Wetting classes in the Sullivan model: a question of response

Lecturer: A model process vapour, kept at liquid–vapour coexistence, touches a flat oxide wall. How do the contact angle θ and the wetting temperature T_w respond if we increase (a) the wall attraction, (b) the cohesion of the fluid, (c) the temperature, or (d) the range of the forces? Signs first, then sizes.

Student: From which premises?

Lecturer: The fluid fills z > 0 and feels the wall potential −ε_w exp(−λz). Its molecules attract, in mean field, through the Yukawa potential −αλ² exp(−λr)/(4πr), of integrated strength α and the same range 1/λ. Repulsion enters through a local lattice-gas free energy with cell volume v, filling n = ρv and chemical potential μ_h = kT ln[n/(1 − n)]. Here ρ is the number density, k is Boltzmann's constant, and z stays continuous.

Integrated over a plane at distance s, the pair potential gives −(αλ/2) exp(−λs). With x = λz, minimising the grand potential at chemical potential μ yields

μ_h(x) = μ + ε_w exp(−x) + (α/2) ∫₀^∞ exp(−|x − y|) ρ(y) dy.   (1)

Differentiation, with primes for d/dx, gives

μ_h″ = μ_h − μ − αρ,   μ_h′(0) = μ_h(0) − μ − 2ε_w.   (2)

Student: A wall energy and a cohesion have different units. How can I compare them?

Lecturer: Fluid of density ρ_w filling x < 0 would add (α/2)ρ_w exp(−x) to (1). The wall therefore acts as frozen fluid of density ρ_w = 2ε_w/α. Now define

kT_c = α/(4v),   t = T/T_c,   u = μ_h/(2kT_c),   h = 2ρ_w v − 1 = ε_w/(kT_c) − 1,

so that m = 2n − 1 = tanh(u/t). The lattice-gas free energy is even in m, and at μ = −2kT_c the terms linear in m reduce to one proportional to hm exp(−x). Reversing both m and h then shifts the grand potential by a constant, proportional to h and independent of the profile, so this μ is coexistence. For t < 1 liquid and vapour have u = ±m₀ and densities ρ_l, ρ_v = (1 ± m₀)/(2v). The positive root of m₀ = tanh(m₀/t) falls from 1 to 0 as t rises from 0 to 1.

Equations (2) become u″ = u − tanh(u/t) and u′(0) = u(0) − h. The first integral is u′ = ∓S(u), where S ≥ 0 and

S² = u² − m₀² − 2t ln[cosh(u/t)/cosh(m₀/t)].   (3)

A profile ending in vapour starts below m₀, since S vanishes linearly there and passing that point would take infinite distance. Its wall value u_v obeys

h = u_v ± S(u_v),   (4)

with the plus sign for u_v > −m₀.

Student: That could have several roots, and the film could jump between them.

Lecturer: Put D = S dS/du = u − tanh(u/t). The u-derivative of S² − D² is 2D/[t cosh²(u/t)], so S² − D² rises and falls with S² and has its minima, zero, at ±m₀. Elsewhere, then, |dS/du| < 1. The right side of (4) increases strictly and reaches m₀ as u_v → m₀. For h < m₀ there is one root; for h ≥ m₀ the liquid film is infinitely thick. Symmetry gives the same for a vapour film under liquid. Hence:

complete wetting for 2ε_w/α ≥ ρ_l, that is h ≥ m₀;
partial wetting for ρ_v < 2ε_w/α < ρ_l;
complete drying for 2ε_w/α ≤ ρ_v, that is h ≤ −m₀.

For u_v > 0, define the film thickness by the point of half filling:

ℓ = (1/λ) ∫ du/S, from 0 to u_v.   (5)

Near m₀ we have S ≈ κ(m₀ − u), with κ² = 1 − (1 − m₀²)/t. Then (4) gives m₀ − h ≈ (1 − κ)(m₀ − u_v), and ℓ diverges as −ln(m₀ − h)/(κλ), without a jump. Wetting is continuous, and by symmetry so is drying. Setting m₀ = h gives, for 0 < h < 1,

T_w = T_c h/artanh h.   (6)

Student: Three classes still don't give me an angle.

Lecturer: Use Young's equation, σ_lv cos θ = σ_wv − σ_wl, for the tensions between wall, liquid and vapour. The grand potential is stationary in ρ, so either wall tension obeys

∂σ/∂ε_w = −∫₀^∞ ρ exp(−λz) dz = −2[μ_h(0) − μ − ε_w]/(αλ),

by (1) at x = 0. Thus σ_wv − σ_wl has the h-derivative σ₀(u_l − u_v), where σ₀ = kT_c/(vλ) and u_l(h) = −u_v(−h) is the wall value under liquid. The difference vanishes at h = 0 by symmetry and equals σ_lv at h = m₀. Integration by parts with (4) gives, for |h| < m₀,

σ_lv = σ₀J,   J = ∫ S du, from −m₀ to m₀,

J cos θ = (u_v² − u_l²)/2 + h(u_l − u_v) + ∫ S du, from −u_l to u_v.   (7)

Assume T_c = 500 K, ε_w/k = 750 K, v = 0.05 nm³ and 1/λ = 0.5 nm; every number that follows belongs to this model. At T = 400 K we have h = 0.500 and m₀ = 0.710, so wetting is partial.

Student: For (a), raise ε_w by 5%. Then h grows at fixed m₀, and I expect θ to fall.

Lecturer: It does, because (4) makes u_l − u_v = S(u_l) + S(u_v) positive. To first order cos θ rises by (u_l − u_v)δh/J = 0.090. From (6),

E = ∂ ln T_w/∂ ln ε_w = (1 + h)/h − 1/[(1 − h) artanh h],

which is negative because artanh h < h/(1 − h²). Here E = −0.641, predicting a drop of 14.6 K.

Student: For (b), raise α by 5%. A stickier fluid condenses more readily, so it should also wet better.

Lecturer: But μ moves to keep us at coexistence. A larger α lowers ρ_w and, by raising T_c, makes the liquid denser. The gap m₀ − h widens from both ends, so I predict a larger θ. By (6), scaling α and ε_w together scales T_w by the same factor, whence ∂ ln T_w/∂ ln α = 1 − E = 1.64. That predicts a rise of 37.3 K.

Student: For (c), heat by 25 K. Now m₀ falls towards a fixed h, so I predict a smaller θ, with T_w untouched. For (d), double 1/λ at fixed α and ε_w. The integrated wall attraction ε_w/λ doubles, which must help wetting.

Lecturer: The attraction lost to the missing half-space of fluid doubles too. Since λ is absent from (3), (4) and (6), θ and T_w stay fixed, while ℓ and all tensions double.

Student: Your gap argument for θ in (b) and (c) is still a guess.

Lecturer: Then evaluate (3) to (7).

Case | h | m₀ | θ (°) | T_w (K) | ℓ (nm) | σ_lv (mN/m)
start | 0.500 | 0.710 | 31.3 | 455.1 | 0.70 | 15.4
(a) | 0.575 | 0.710 | 21.0 | 439.0 | 1.05 | 15.4
(b) | 0.429 | 0.761 | 44.7 | 491.1 | 0.28 | 20.4
(c) | 0.500 | 0.630 | 21.8 | 455.1 | 1.28 | 10.3
(d) | 0.500 | 0.710 | 31.3 | 455.1 | 1.39 | 30.7

The angle falls in (a) and (c) and rises in (b), as predicted. In (a), cos θ rises by 0.079 and T_w drops by 16.2 K. In (b), T_w rises by 36.0 K, so the same percentage moves it further through the cohesion than through the wall.

Student: And by (c), heating promotes wetting on any wall.

Lecturer: No. Weaken the wall to ε_w/k = 250 K, which reverses h and hence cos θ. The same heating now raises θ from 148.7° to 158.2°, and the wall dries completely at 455.1 K.

How does the angle on each wall approach its limit as we heat? The plot follows θ from (7) up to the original T_w: at T_c = 500 K the curves for ε_w/k = 750 K and 250 K are mirror images about the neutral angle, and they run continuously to complete wetting and complete drying at the same temperature. With α raised by 5%, as in (b), the original wall has a larger angle throughout and is still only partially wet where the plot ends.

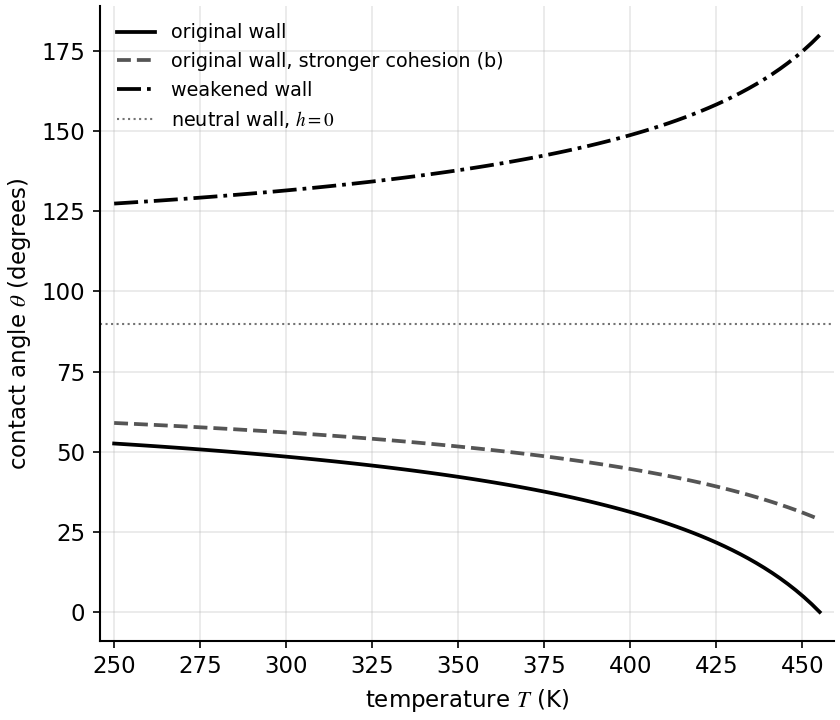

Student: What would make the original wall wet completely without heating?

Lecturer: It needs ε_w ≥ kT_c(1 + m₀), an increase of at least 14.0%. In the limit of approach to that threshold, each halving of the remaining shortfall thickens the film by (ln 2)/(κλ) = 0.56 nm.